\textbf{Problem.} Two spins in a silicon double dot are coupled by exchange. Show that two root-SWAP pulses, with a $\pi$ rotation of one spin about $z$ between them, give a CZ gate when the two Zeeman energies are equal. Identify where this assumption enters, derive the first correction when it is dropped, and evaluate the correction for Gaussian pulses.

\textbf{Premises and conventions.} Spin operators are dimensionless, with $S_{iz}=\pm 1/2$. In the basis $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$, the target is $\mathrm{CZ}=\mathrm{diag}(1,1,1,-1)$. In the frame rotating at the mean Larmor frequency the evolution is unitary, with
\begin{equation}
H=J(t)\,\mathbf S_1\cdot\mathbf S_2+\frac{\hbar\omega}{2}(S_{1z}-S_{2z}),
\end{equation}
where $\hbar\omega$ is the constant Zeeman energy of spin 1 minus that of spin 2. Each of the two identical pulses fills a window of length $T$ and is even about its centre. The windows adjoin, and at their common edge the rotation $R=e^{-i\pi S_{1z}}$ acts instantaneously.

The parallel states are eigenstates of energy $J/4$ for any $\omega$. On the antiparallel pair, with Pauli matrices $\tau$ and $\tau_z=+1$ for $\uparrow\downarrow$,
\begin{equation}
H=-\frac J4+\frac J2\,\tau_x+\frac{\hbar\omega}{2}\,\tau_z .
\label{eq:block}
\end{equation}
Define $X(a)=e^{-ia\tau_x/2}$ and $Z(a)=e^{-ia\tau_z/2}$. On this pair $e^{-iaS_{1z}}$ acts as $Z(a)$, so $R$ acts as $-i\tau_z$.

\textbf{(a) The gate for $\omega=0$.} With the swap operator $P$, we have $\mathbf S_1\cdot\mathbf S_2=P/2-1/4$. A pulse of area $\theta=\int J\,dt/\hbar$ therefore gives
\begin{equation}
U(\theta)=e^{i\theta/4}\left(\cos\frac\theta2-iP\sin\frac\theta2\right).
\end{equation}
Up to a global phase, $\theta=\pi$ is SWAP and $\theta=\pi/2$ is root-SWAP. The latter multiplies the parallel states by $e^{-i\pi/8}$ and acts on the antiparallel pair as $e^{i\pi/8}X(\pi/2)$. Since $\tau_x$ and $\tau_z$ anticommute,
\begin{equation}
X(a)\,\tau_z\,X(a)=\tau_z .
\label{eq:echo}
\end{equation}
The sequence $W_0=U(\pi/2)\,R\,U(\pi/2)$ is thus diagonal:
\begin{equation}
W_0=\mathrm{diag}\left(e^{-3i\pi/4},e^{-i\pi/4},e^{3i\pi/4},e^{i\pi/4}\right),
\end{equation}
and single-spin $z$ rotations and a global phase complete the gate,
\begin{equation}
\mathrm{CZ}=e^{3i\pi/4}\,e^{-i\pi(S_{1z}-S_{2z})/2}\,W_0 .
\end{equation}

\textbf{(b) Where the assumption enters.} Replacing a pulse by its area used the commutation of the Hamiltonian at different times. From \eqref{eq:block},
\begin{equation}
[H(t),H(t')]=-\frac{i\hbar\omega}{2}\,[J(t)-J(t')]\,\tau_y ,
\end{equation}
so for $\omega\neq0$ the pulse shape matters. The assumption enters again in \eqref{eq:echo}: conjugation by $R$ reverses the $\tau_x$ term of \eqref{eq:block} but leaves the $\tau_z$ term unchanged.

\textbf{(c) First correction.} Take $|\omega|T\ll1$. Measure $t$ from the pulse centre and define
\begin{equation}
\chi(t)=\frac1\hbar\int_0^t J(t')\,dt',\qquad \chi(\pm T/2)=\pm\frac\pi4 .
\end{equation}
Without its factor $e^{i\pi/8}$, the propagator of one pulse on the antiparallel pair is, by first-order time-dependent perturbation theory,
\begin{equation}
V=X(\pi/4)\left[1-\frac{i\omega}{2}\int_{-T/2}^{T/2}X(-\chi)\,\tau_z\,X(\chi)\,dt\right]X(\pi/4).
\end{equation}
The integrand equals $\tau_z\cos\chi+\tau_y\sin\chi$. Because $\chi$ is odd, the sine term integrates to zero, and \eqref{eq:echo} gives
\begin{equation}
V=X(\pi/2)-\frac{i\omega L}{2}\,\tau_z,\qquad L=\int_{-T/2}^{T/2}\cos\chi\,dt .
\end{equation}
The full sequence $W$ acts on the pair as $e^{i\pi/4}M$, with $M=V(-i\tau_z)V$. Inserting $X(\pi/2)=(1-i\tau_x)/\sqrt2$,
\begin{equation}
M=-i\tau_z-\frac\beta2+\frac{i\beta}{2}\,\tau_x+O(\omega^2),\qquad \beta=\sqrt2\,\omega L .
\label{eq:M}
\end{equation}
The term $-\beta/2$ changes the diagonal phases. The $\tau_x$ term transfers $\uparrow\downarrow$ to $\downarrow\uparrow$, with the leading-order probability
\begin{equation}
p=\frac{\beta^2}{4},
\end{equation}
which $z$ rotations before or after the sequence cannot change.

The conditional phase is unaffected. The generators of $M$ are traceless, so $M$ belongs to SU(2) and its diagonal entries are complex conjugates of modulus $\sqrt{1-p}$. The parallel entries of $W$ are those of $W_0$. Hence
\begin{equation}
\frac{W_{11}W_{44}}{W_{22}W_{33}}=-\frac{1}{1-p},
\end{equation}
whose phase is $\pi$. Two $z$ rotations and a global phase then turn $W$ into a gate $W'$ with the diagonal phases of CZ, for which $\mathrm{Tr}(\mathrm{CZ}\,W')=2+2\sqrt{1-p}$. The average gate fidelity of a unitary in four dimensions is $F=(4+|\mathrm{Tr}(\mathrm{CZ}\,W')|^2)/20$, so to leading order
\begin{equation}
1-F=\frac{2p}{5}=\frac{\beta^2}{10}.
\end{equation}

\textbf{(d) Size for Gaussian pulses.} Let $J=J_0e^{-t^2/2\sigma^2}$ within the window, and write $\eta=\mathrm{erf}[T/(2\sqrt2\,\sigma)]$. The area $\pi/2$ ties the width to the peak:
\begin{equation}
\sigma=\sqrt{\frac\pi8}\,\frac{\hbar}{\eta J_0},\qquad \chi=\frac{\pi}{4\eta}\,\mathrm{erf}\frac{u}{\sqrt2},\qquad u=\frac t\sigma .
\end{equation}
Separating the edge value $1/\sqrt2$ of $\cos\chi$ in $L$ gives
\begin{equation}
\beta=\omega\left(T+\sqrt2\,\kappa\sigma\right),\qquad
\kappa=\int_{-T/2\sigma}^{T/2\sigma}\left(\cos\chi-\frac1{\sqrt2}\right)du .
\end{equation}
The first term is the relative precession between the pulse centres; the second comes from the finite width.

Take $J_0/h=25$ MHz and $T=10\,\sigma$, so that $\sigma=3.99$ ns, $T=39.9$ ns and, by quadrature, $\kappa=0.651$. For this model double dot assume a Zeeman difference $\omega/2\pi=0.5$ MHz. The two terms of $\beta$ are then 0.125 and 0.0115 rad, and
\begin{equation}
\beta=0.137\ \mathrm{rad},\qquad p=0.468\,\%,\qquad 1-F=0.187\,\% .
\end{equation}
Split-step propagation of \eqref{eq:block} in steps of length $\sigma$, without expansion in $\omega$, gives $p=0.468\,\%$. At this ratio $T/\sigma$ the leading-order result scales as $1-F=4.68\,(\hbar\omega/J_0)^2$.

\textbf{(e) Consequence.} Change the middle rotation angle from $\pi$ to $\pi-\delta$, with $\delta$ of order $\beta$. Since
\begin{equation}
X(\pi/2)\,Z(\pi-\delta)\,X(\pi/2)=-i\tau_z\cos\frac\delta2-i\tau_x\sin\frac\delta2 ,
\end{equation}
the transfer amplitude in \eqref{eq:M} becomes $i(\beta-\delta)/2$, while the conditional phase stays $\pi$. The choice $\delta=\omega T$ leaves 0.710\,\% of the infidelity found in (d). The choice $\delta=\beta$ cancels the transfer amplitude to first order in $\omega$.

The infidelity keeps growing with the window length for $\delta=0$, but levels off near 1.3 × 10⁻⁵ for $\delta=\omega T$. The curves show the leading-order result $1-F=(\beta-\delta)^2/10$ against $T/\sigma$ at $J_0/h=25$ MHz and $\omega/2\pi=0.5$ MHz, with $\sigma$ adjusted to keep the pulse area at $\pi/2$. The choice $\delta=\omega T$ removes the precession between the pulse centres and leaves only the finite-width term $\sqrt2\,\kappa\omega\sigma$, which stops changing once the window contains the whole pulse.

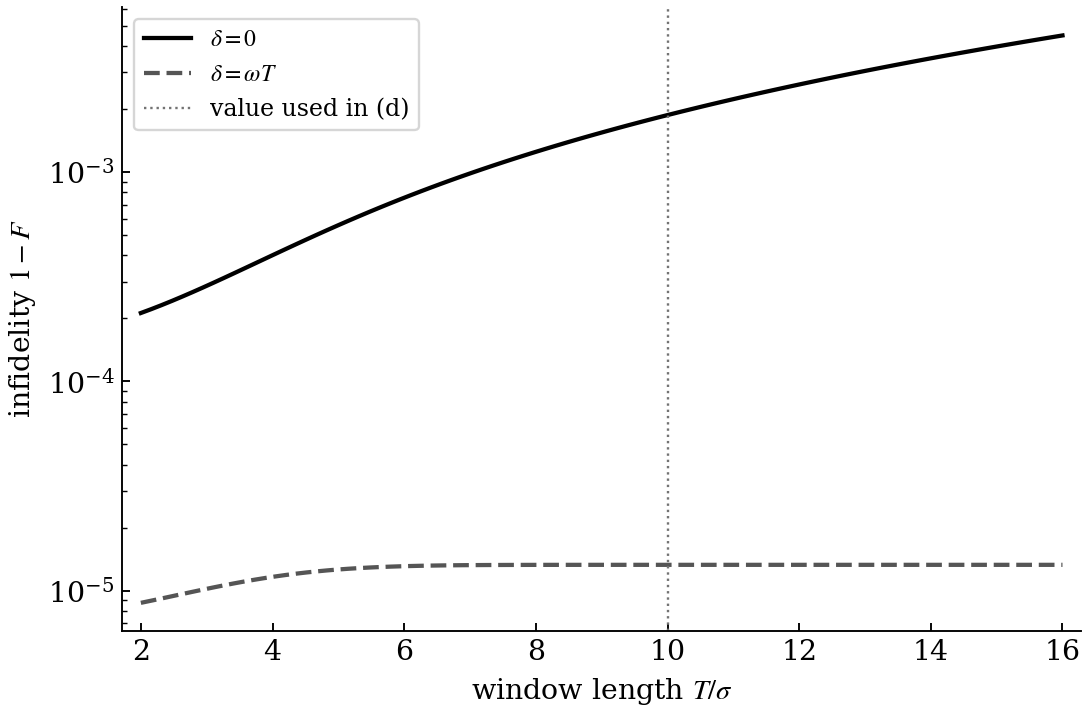

